## Steady-state delamination in the four-point-bend sandwich: limits and scaling

### Plateau value

Two equal elastic beams, each of thickness $h$ and width $b$, are joined by a thin layer. The outer pins support the lower beam, and the inner pins press on the upper beam with total load $P$. Each outer pin lies a distance $l$ from its neighbouring inner pin. A notch cuts through the lower beam at midspan, and two symmetric cracks of length $a$ run from it along the interface. $G$ is the energy released per unit new crack area at one tip.

Each pin carries $P/2$, so between the inner pins the moment per width is uniform and the shear force vanishes:

$$m=\frac{Pl}{2b}.$$

In linear elasticity $G\propto m^2$. With modulus $E'$ and length $h$, the dimensions then require

$$G=\frac{m^2}{E'h^3}\,g\!\left(\frac ah,\dots\right),$$

where the dots stand for the remaining length and modulus ratios.

For a long crack, $g$ follows from bending energy. The severed lower arm carries no load. It stays straight while the upper beam curves away from it, so the faces do not touch. Crack advance turns bonded section, of stiffness $E'(2h)^3/12$ per width, into upper beam alone, of stiffness $E'h^3/12$. At fixed load the released energy equals the gain in stored bending energy:

$$G_0=\frac{m^2}{2}\,\frac{12}{E'h^3}\left(1-\frac18\right)=\frac{21m^2}{4E'h^3}=\frac{21P^2l^2}{16E'b^2h^3}.$$

Hence $g=21/4$, independent of $a$. For isotropic beams without transverse strain, $E'=E/(1-\nu^2)$. If the crack grows at $G_0=\Gamma$, the plateau load is $P=(4b/l)\sqrt{E'h^3\Gamma/21}$, which scales as $bh^{3/2}/l$.

### Crack length

**Short side.** Take isotropic beams. In a strip of thickness $h$ with traction-free faces, a self-equilibrated end field has an Airy function $e^{-zx/h}F(y)$. For even $F=A\cos(zy/h)+By\sin(zy/h)$, the conditions $F=F'=0$ at $y=\pm h/2$ give $\sin z=-z$. Odd fields give $\sin z=z$.

Write $z=p+iq$. Since $\sin z/z=\int_0^1\cos(sz)\,ds$ has imaginary part $-\int_0^1\sin(sp)\sinh(sq)\,ds$, neither equation has a complex root with $0<p\le\pi$. Real roots are excluded by $|\sin p|<p$. For $\pi<p<2\pi$ the odd equation fails because $\sin p<0$. The even one requires

$$\cosh q=-\frac{p}{\sin p},\qquad \frac{\sinh q}{q}=-\frac1{\cos p}.$$

From $p=\pi$ up to the first solution, the $q$ from the first relation falls and that from the second rises. They meet at $p=$ 4.212, the slowest decay.

A tip field reaches the notch and returns over a path $2a$, which is also the distance between the two tips. The relative correction to $G_0$ therefore scales as $e^{-2pa/h}$. An inner pin at distance $d$ ahead of the tip acts through the bonded thickness $2h$, with a correction scaling as $e^{-pd/(2h)}$. The crossovers are $a\sim h/(2p)$ and $d\sim 2h/p$.

**Long side.** When the tip lies a distance $u$ beyond the inner pin, the local moment is $P(l-u)/2$. Bending energy alone then gives

$$\frac{G}{G_0}=\left(1-\frac ul\right)^2=1-\frac{2u}{l}+\dots$$

The plateau ends at the pin, and $G$ falls over the length $l$.

### Thickness of the notched beam

Let the notched beam have thickness $\eta h$. The same energy difference gives

$$G=\frac{6m^2}{E'h^3}\left[1-\frac1{(1+\eta)^3}\right].$$

- For $\eta\ll1$, $G\simeq 18\eta(1-2\eta)\,m^2/(E'h^3)$.
- For $\eta\gg1$, $G\simeq 6(1-\eta^{-3})\,m^2/(E'h^3)$.

The leading forms cross at $\eta=1/3$.

The full result stays below both leading forms and is relatively furthest from them at their crossing, where it reaches 0.578 of their common value. The plot shows $G$ in units of $m^2/(E'h^3)$ against the thickness ratio $\eta$, with $m$, $E'$ and $h$ held fixed. The initial linear rise bends over into a plateau, so thickening an already thick notched beam hardly changes $G$.

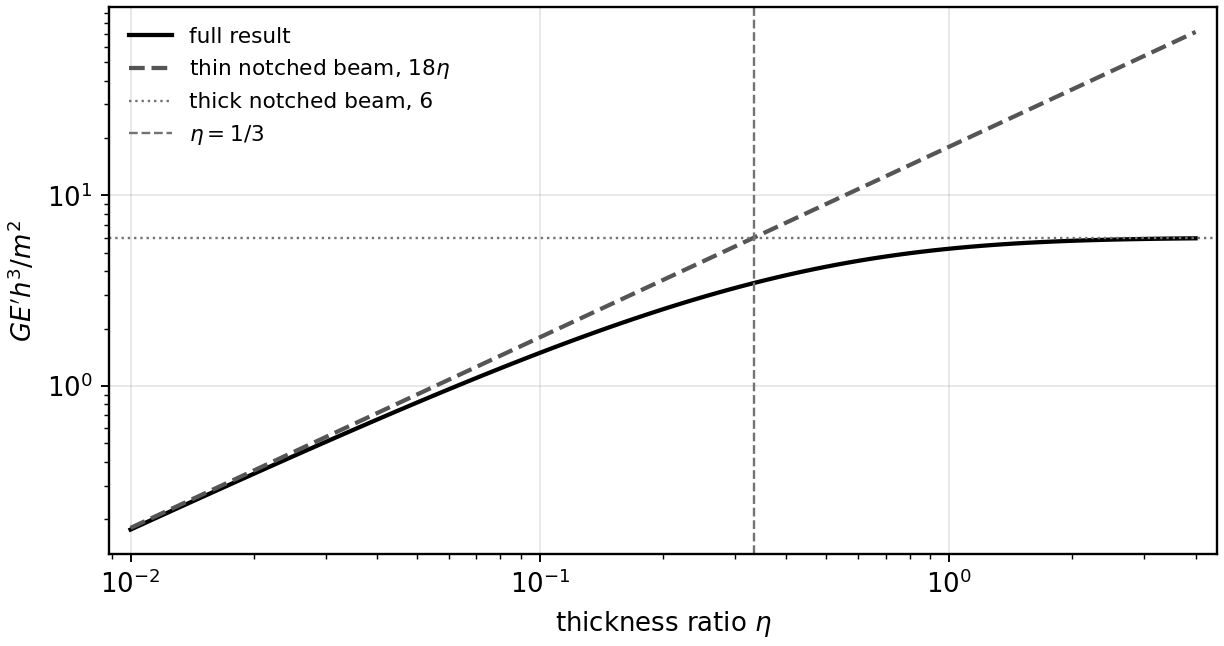

### Width

If the side faces are free, a bent beam takes the transverse curvature $-\nu\kappa$, where $\kappa$ is its longitudinal curvature. Its deflection across the width is $w=-\nu\kappa(y^2/2-b^2/24)$, with zero mean so that no axial force arises. The longitudinal strain of magnitude $\kappa w$ adds membrane energy. Per unit length,

$$U=\frac{Ebh^3\kappa^2}{24}\left[1+\frac{\nu^2\kappa^2b^4}{60h^2}+\dots\right].$$

The narrow limit thus has modulus $E$ and $G=G_0/(1-\nu^2)$. Suppressed transverse curvature restores $E'$ and $G_0$. The correction equals the difference between the two stiffnesses, $\nu^2/(1-\nu^2)$, at

$$b_\times=\left[\frac{60}{1-\nu^2}\right]^{1/4}\sqrt{\frac h\kappa}.$$

### Layer thickness

Let the crack follow the Cu/SiN interface, with Cu (thickness $t_c$, plane-strain modulus $rE'$) left on the upper beam and SiN (thickness $t_s$) on the lower. To first order, Cu multiplies the upper-beam stiffness by $1+3rt_c/h$. The added spacing multiplies the bonded stiffness by $1+3(t_c+t_s)/(2h)$. Thus

$$\frac G{G_0}=1+\frac3{14}\frac{t_c+t_s}{h}-\frac{24}{7}\frac{rt_c}{h}+\dots$$

The SiN modulus drops out at this order: SiN lies near the neutral plane before debonding and on an unloaded arm afterwards.

In the opposite limit, $t_c\gg h$ with $t_s=0$, the crack removes a thin beam from a thick Cu plate, and $G\simeq18m^2h/(r^2E't_c^4)$. The two leading forms meet at $t_\times=h\,[24/(7r^2)]^{1/4}$.

### Load and residual stress

Let the Cu layer carry a residual tensile force per width $N=\sigma t_c$, with its stiffness neglected. In the bonded stack this force acts at the neutral plane. After debonding it acts on the lower face of the upper beam and opposes $m$. Minimising the potential energy over stretch and curvature in both states gives

$$G=\frac{21m^2}{4E'h^3}-\frac{6mN}{E'h^2}+\frac{7N^2}{4E'h},\qquad
\frac G{G_0}=1-\frac87x+\frac{x^2}{3},\quad x=\frac{Nh}{m}.$$

At large load the leading correction is $-8x/7$. The pure load and pure residual terms are equal at $|x|=\sqrt3$. For tension, the upper beam curves away from the arm if $x<2$; at smaller loads the faces meet and the free-arm premise fails. For compression the crack stays open as $m\to0$, and $G\to7N^2/(4E'h)$.

### Numbers for Cu/SiN between Si beams

The beams are (001) silicon with their length along [110]. Setting the transverse strain and the normal stress to zero gives

$$E'=\frac{C_{11}+C_{12}}2+C_{44}-\frac{C_{12}^2}{C_{11}},\qquad
\nu E'=\frac{C_{11}+C_{12}}2-C_{44}-\frac{C_{12}^2}{C_{11}}.$$

The compiled values $C_{11}=$ 165.64, $C_{12}=$ 63.94 and $C_{44}=$ 79.51 GPa (Oses 2018) yield $E'=$ 170 GPa and $\nu=$ 0.0625. The Cu layer is assumed to have the same orientation. Its compiled constants 168.3, 121.2 and 75.7 GPa (room temperature, Blaschke) give $r=$ 0.785.

The model specimen has $h=$ 0.75 mm, $b=$ 5 mm, $l=$ 10 mm and a notch-to-inner-pin distance of 10 mm. The layers are $t_c=$ 1 µm and $t_s=$ 0.5 µm thick, and the assumed Cu stress is $\sigma=$ 200 MPa. For a plateau load $P=$ 8 N,

$$m=8\ \text{N},\qquad G_0=4.70\ \text{J/m}^2.$$

| Effect | Relative change of $G_0$ | Crossover |
|---|---|---|
| Free transverse curvature | 0.39 % | $b_\times=$ 65.7 mm |
| Layer thickness and stiffness | −0.32 % | $t_\times=$ 1.15 mm |
| Residual Cu tension | −2.1 % | $P=$ 0.0866 N at $x=\sqrt3$ |

The specimen is narrower than $b_\times$, so with free side faces the narrow-limit value, 4.71 J/m², applies. Of the three changes, the residual-stress term is the largest in magnitude.

For the crack-length window, treat the beams as isotropic and set the unknown prefactors of the exponentials to one. The corrections then fall to 0.01 at $a=$ 0.410 mm from the notch and at $d=$ 1.64 mm before the inner pin. Between these positions the model specimen has a plateau 7.95 mm long.